# Appendix A. Sharpness of the critical-ionization threshold in polymer dissolution

## A.1 Problem

A model high-molecular-weight resist consists of chains of equal length, each carrying $n=$ 300 ionizable sites. In the developer each site is ionized with probability $p$, independently of all other sites on the same chain and on other chains. A chain dissolves if its ionized fraction exceeds $f=$ 0.5 and stays in the film otherwise. The inequality is strict: a chain whose ionized fraction equals $f$ stays. Every chain has access to the developer and is tested once against this rule, and the removal of one chain does not change the state of another. The soluble fraction $S(p)$ is the probability that a chain dissolves, and "threshold" means $p=f$.

**(a)** Derive $S(p)$ and its slope $S'(p)=dS/dp$, and evaluate both at threshold.

**(b)** Find the threshold slope for large $n$ and its leading correction. Compare with the result of (a).

**(c)** Find the tangent width $W=1/S'(f)$ and the interval $\Delta$ of $p$ over which $S$ rises from $1/10$ to $9/10$. Show how both scale with $n$.

**(d)** Let a dose $D$ give each site a Poisson-distributed number of activating events with mean $D/D_0$, independently of the other sites. A site is ionized in the developer if it has received at least one event, and is neutral otherwise. With an assumed model parameter $D_0=$ 40 mJ/cm², find the threshold dose, the contrast $dS/d\ln D$ at that dose, and the dose interval that corresponds to $\Delta$.

**(e)** A cell of the film measures 20 nm × 20 nm × 30 nm and holds a fixed number of whole chains, at an assumed site density $\rho=$ 3 nm⁻³. It is exposed uniformly to the threshold dose. Find the standard deviation of the dissolved fraction of its chains, and the changes of $p$ and of $D$ that would shift the mean by the same amount. Decide whether longer chains reduce this chemical shot noise at fixed $\rho$.

## A.2 Solution

Throughout, $0<f<1$, and $nf$ is an integer unless stated otherwise. The quantities $p$, $f$, $S$, $W$ and $\Delta$ are pure numbers. The subscript $\infty$ marks the leading term for large $n$ at fixed $f$.

### (a) Soluble fraction and its slope

The number $K$ of ionized sites on a chain is a sum of $n$ independent variables, each equal to 1 with probability $p$ and to 0 otherwise. It therefore has the binomial distribution

$$
b_k(p)=\binom{n}{k}p^k(1-p)^{n-k},\qquad k=0,1,\dots,n, \tag{A1}
$$

with mean $np$ and variance $np(1-p)$. The smallest count that exceeds $nf$ is $m=nf+1$, so

$$
S(p)=\sum_{k=m}^{n}b_k(p). \tag{A2}
$$

To differentiate this sum, use the identities

$$
k\binom{n}{k}=n\binom{n-1}{k-1},\qquad (n-k)\binom{n}{k}=n\binom{n-1}{k}.
$$

They turn the derivative of each term into a difference,

$$
\frac{db_k}{dp}=n\,(t_{k-1}-t_k),\qquad t_k=\binom{n-1}{k}p^k(1-p)^{n-1-k},
$$

with $t_n=0$. In the sum from $k=m$ to $k=n$, every $t_k$ cancels between neighbouring terms except $t_{m-1}$. The result is

$$
S'(p)=n\binom{n-1}{m-1}p^{m-1}(1-p)^{n-m}. \tag{A3}
$$

This is positive for $0<p<1$, so $S$ rises monotonically from $S(0)=0$ to $S(1)=1$, and $S'$ is a normalized probability density on that interval.

Now put $p=f$ and $m-1=nf$. The second binomial identity gives $\binom{n-1}{nf}=(1-f)\binom{n}{nf}$, and the factor $1-f$ raises the exponent $n-m=n(1-f)-1$ by one. Hence

$$
S'(f)=nP_0,\qquad P_0=\binom{n}{nf}f^{nf}(1-f)^{n(1-f)}. \tag{A4}
$$

Here $P_0=b_{nf}(f)$ is the probability, at threshold, that a chain is one ionized site short of dissolving.

For $p=f=1/2$, the distribution (A1) is symmetric under $k\to n-k$. The outcomes $K>n/2$ and $K<n/2$ are then equally probable and share the probability $1-P_0$, which gives

$$
S(1/2)=\frac{1-P_0}{2}. \tag{A5}
$$

With the given data a chain needs $m=$ 151 ionized sites to dissolve. Equation (A4) gives $P_0=$ 0.04603, and therefore

- soluble fraction at threshold: $S(f)=$ 0.4770;
- slope at threshold: $S'(f)=$ 13.808.

The soluble fraction lies below one half by $P_0/2$, because the chains with $K=n/2$ stay in the film.

### (b) Slope for large $n$

Stirling's formula for a positive integer $k$ reads

$$
k!=\sqrt{2\pi k}\,\left(\frac{k}{e}\right)^{k}e^{r_k},\qquad r_k=\frac{1}{12k}+O(k^{-3}).
$$

Apply it to the three factorials in $\binom{n}{nf}=n!/\{(nf)!\,[n(1-f)]!\}$. The factors $(n/e)^n$ cancel between numerator and denominator, leaving

$$
\binom{n}{nf}=\frac{\exp\left(r_n-r_{nf}-r_{n(1-f)}\right)}{\sqrt{2\pi nf(1-f)}\;f^{nf}(1-f)^{n(1-f)}}.
$$

The powers of $f$ and $1-f$ in this denominator cancel those in $P_0$. The leading terms of the three remainders combine to

$$
\frac{1}{12n}\left(1-\frac1f-\frac1{1-f}\right)=-\varepsilon,\qquad \varepsilon=\frac{1-f(1-f)}{12\,nf(1-f)}. \tag{A6}
$$

Equation (A4) thus becomes

$$
S'(f)=S'_\infty\exp\left[-\varepsilon+O(n^{-3})\right],\qquad
\boxed{S'_\infty=\sqrt{\frac{n}{2\pi f(1-f)}}}. \tag{A7}
$$

The expansion requires $nf\gg1$ and $n(1-f)\gg1$. The square root arises from the two factors in Eq. (A4): the number of sites grows as $n$, while $P_0$ falls as $n^{-1/2}$. Since $f(1-f)$ is largest at $f=1/2$, that threshold gives the smallest $S'_\infty$ for a given chain length.

For $f=1/2$, Eqs. (A6) and (A7) reduce to $S'_\infty=\sqrt{2n/\pi}$ and $\varepsilon=1/(4n)$. With $n=$ 300, the large-$n$ slope is $S'_\infty=$ 13.820 and the correction is $\varepsilon=$ 0.0833 %. The corrected slope is $S'_\infty e^{-\varepsilon}=$ 13.808, which agrees with the result of (a) to the figures shown.

### (c) Width of the transition

The tangent to $S(p)$ at threshold rises from 0 to 1 over an interval $W=1/S'(f)$. By Eq. (A7),

$$
W=W_\infty\exp\left[\varepsilon+O(n^{-3})\right],\qquad W_\infty=\sqrt{\frac{2\pi f(1-f)}{n}}. \tag{A8}
$$

For the given chain, $W=$ 0.07242 and $W_\infty=$ 0.07236.

The interval $\Delta$ depends on the shape of the curve away from threshold. Write $p=f+\delta$ and divide Eq. (A3) by its value at $p=f$:

$$
\ln\frac{S'(f+\delta)}{S'(f)}=nf\ln\left(1+\frac{\delta}{f}\right)+\left[n(1-f)-1\right]\ln\left(1-\frac{\delta}{1-f}\right).
$$

On expansion of the logarithms, the terms $+n\delta$ and $-n\delta$ cancel. The quadratic terms proportional to $n$ add through $1/f+1/(1-f)=1/[f(1-f)]$, so

$$
\ln\frac{S'(f+\delta)}{S'(f)}=-\frac{\delta^2}{2\sigma^2}+O(\delta)+O(n\delta^3),\qquad \sigma=\sqrt{\frac{f(1-f)}{n}}. \tag{A9}
$$

By Eq. (A1), $\sigma$ is the standard deviation of the ionized fraction $K/n$ from chain to chain at threshold. In terms of it, $S'_\infty=1/(\sqrt{2\pi}\,\sigma)$ and $W_\infty=\sqrt{2\pi}\,\sigma$.

Hold $u=\delta/\sigma$ fixed and let $n$ grow. Both remainders in Eq. (A9) vanish as $n^{-1/2}$, and the density $\sigma S'(f+\sigma u)$ tends to $e^{-u^2/2}/\sqrt{2\pi}$. By Scheffé's lemma, pointwise convergence of normalized densities to a normalized density implies convergence of their integrals. Therefore

$$
S(f+\sigma u)\to\Phi(u)=\frac12\left[1+\operatorname{erf}\left(\frac{u}{\sqrt2}\right)\right]. \tag{A10}
$$

Define $z$ by $\Phi(z)=9/10$, which gives $z=$ 1.2816. Since $\Phi(-z)=1/10$,

$$
\Delta_\infty=2z\sigma=2z\sqrt{\frac{f(1-f)}{n}}. \tag{A11}
$$

Both $W_\infty$ and $\Delta_\infty$ fall as $n^{-1/2}$, so halving either width takes four times as many sites per chain.

The ionization probability $p$ is varied through threshold in the figure, which shows the exact soluble fraction of Eq. (A2) at fixed $f=$ 0.5 for chains with $n=$ 10, 100, 300 and 1000 sites. Each curve crosses the lines $S=1/10$ and $S=9/10$ at two values of $p$ a distance $\Delta$ apart, and this interval narrows as the chains lengthen. At threshold the curves pass below one half by $P_0/2$, as Eq. (A5) requires, and this offset also shrinks with increasing $n$.

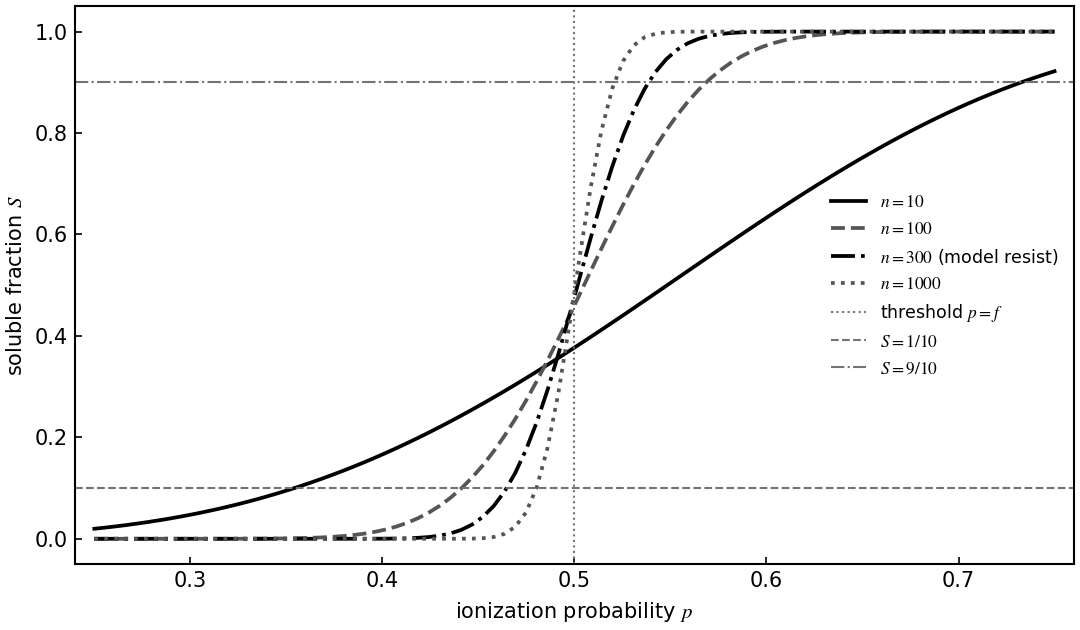

For the given chain, $\sigma=$ 0.02887 and $\Delta_\infty=$ 0.07399. Solving $S(p_-)=1/10$ and $S(p_+)=9/10$ numerically for the finite chain of Eq. (A2) gives $p_-=$ 0.4647 and $p_+=$ 0.5386. Their difference is $\Delta=$ 0.07383, which the large-$n$ value exceeds by 0.22 %.

The table compares Eqs. (A4) and (A7) for several chain lengths at $f=$ 0.5. By Eq. (A8), its last column tends to $\sqrt{2\pi f(1-f)}=$ 1.253.

| $n$ | $S'(f)$, Eq. (A4) | $S'_\infty$, Eq. (A7) | $W$ | $W\sqrt n$ |
|---|---|---|---|---|
| 10 | 2.461 | 2.523 | 0.406 | 1.285 |
| 100 | 7.959 | 7.979 | 0.126 | 1.256 |
| 300 | 13.81 | 13.82 | 0.0724 | 1.254 |
| 1000 | 25.23 | 25.23 | 0.0396 | 1.254 |

If $nf$ is not an integer, the dissolution rule is the same as that for the threshold $f_n=\lfloor nf\rfloor/n$, which differs from $f$ by less than $1/n$. By Eq. (A9), so small an offset in $p$ changes the slope by a factor that tends to 1. The leading terms in Eqs. (A7), (A8) and (A11) therefore hold in this case too.

### (d) Threshold dose, contrast and dose interval

The Poisson probability that a site receives no event is $e^{-D/D_0}$. Hence

$$
p(D)=1-e^{-D/D_0},\qquad D(p)=-D_0\ln(1-p). \tag{A12}
$$

The threshold dose is $D_f=-D_0\ln(1-f)$. For $f=1/2$ this is $D_f=$ (40 mJ/cm²) $\times\ln2=$ 27.7 mJ/cm².

At this dose, $dp/d\ln D=(D_f/D_0)e^{-D_f/D_0}=-(1-f)\ln(1-f)$. The chain rule gives the contrast

$$
\Gamma=\left.\frac{dS}{d\ln D}\right|_{D_f}=-(1-f)\ln(1-f)\;S'(f). \tag{A13}
$$

Numerically, $\Gamma=$ 0.3466 × 13.81 = 4.79. The first factor is independent of chain length, so $\Gamma$ grows as $n^{1/2}$ for large $n$.

By Eq. (A12), the soluble fraction reaches $1/10$ at $D(p_-)=$ 25.00 mJ/cm² and $9/10$ at $D(p_+)=$ 30.94 mJ/cm². The interval between these doses, and its leading term for large $n$, are

$$
\Delta D=D_0\ln\frac{1-p_-}{1-p_+},\qquad \Delta D_\infty=\frac{D_0\,\Delta_\infty}{1-f}=2zD_0\sqrt{\frac{f}{n(1-f)}}. \tag{A14}
$$

The second expression follows by linearizing $D(p)$ about $p=f$, where $dD/dp=D_0/(1-f)$. For the model resist, $\Delta D=$ 5.94 mJ/cm², or 21.4 % of the threshold dose, and $\Delta D_\infty=$ 5.92 mJ/cm².

### (e) Chemical shot noise in a cell

The cell has volume $V=$ 12000 nm³. It contains $M=\rho V=$ (3 nm⁻³) × (12000 nm³) = 36000 sites, which form $N=M/n=$ 120 chains.

The chains dissolve independently, each with probability $S$. The number that dissolve is thus binomial, with mean $NS$ and variance $NS(1-S)$. The dissolved fraction $Y$ has mean $S$, and at threshold its standard deviation is

$$
\sigma_Y=\sqrt{\frac{S(f)\,[1-S(f)]}{N}}. \tag{A15}
$$

With the value of $S(f)$ from (a), $\sigma_Y=$ 0.0456.

Define the equivalent noise in ionization probability, $\sigma_p$, as the change of $p$ that shifts the mean of $Y$ by $\sigma_Y$ along the tangent at threshold. Define the equivalent dose noise $\sigma_D$ in the same way. Then

$$
\sigma_p=\frac{\sigma_Y}{S'(f)},\qquad \sigma_D=\frac{D_0\,\sigma_p}{1-f}=\frac{D_f\,\sigma_Y}{\Gamma}. \tag{A16}
$$

For the model cell, $\sigma_p=$ 0.003302 and $\sigma_D=$ 0.264 mJ/cm², which is 0.953 % of the threshold dose.

For large $n$, Eq. (A10) gives $S(f)\to1/2$, so the leading term of $\sigma_Y$ is $1/(2\sqrt N)=\tfrac12\sqrt{n/M}$. Dividing by the slope (A7) gives

$$
\sigma_{p,\infty}=\frac12\sqrt{\frac nM}\,\sqrt{\frac{2\pi f(1-f)}{n}}=\sqrt{\frac{\pi}{2}}\,\sqrt{\frac{f(1-f)}{M}}. \tag{A17}
$$

The chain length has cancelled. At fixed $M$, longer chains steepen the response as $n^{1/2}$, but the cell holds fewer of them, and $\sigma_Y$ grows by the same factor. The remaining noise is $\sqrt{\pi/2}$ times $\sqrt{f(1-f)/M}$, the standard deviation of the ionized fraction of all $M$ sites in the cell.

Equation (A17) gives $\sigma_{p,\infty}=$ 0.003303. As a check, divide the same sites into 360 chains with $n=$ 100. Equations (A4), (A5), (A15) and (A16) then give $S'(f)=$ 7.96, $\sigma_Y=$ 0.0263 and $\sigma_p=$ 0.003301.

## A.3 Result

For chains of equal length with independent sites, a common ionization probability and a sharp dissolution rule, the threshold slope tends to $\sqrt{n/[2\pi f(1-f)]}$ when $nf$ and $n(1-f)$ are large, and the transition width falls as $n^{-1/2}$. At $n=$ 300 and $f=$ 0.5, the slope is 13.8, the tangent width is 0.0724, and the soluble fraction rises from $1/10$ to $9/10$ over an interval of 0.0738 in $p$. With the assumed $D_0$ and $\rho$, that interval spans 5.94 mJ/cm² in dose, and the counting noise of the cell is equivalent to 0.264 mJ/cm². To leading order in $n$, lengthening the chains at fixed site density narrows the dose interval and leaves this equivalent noise unchanged.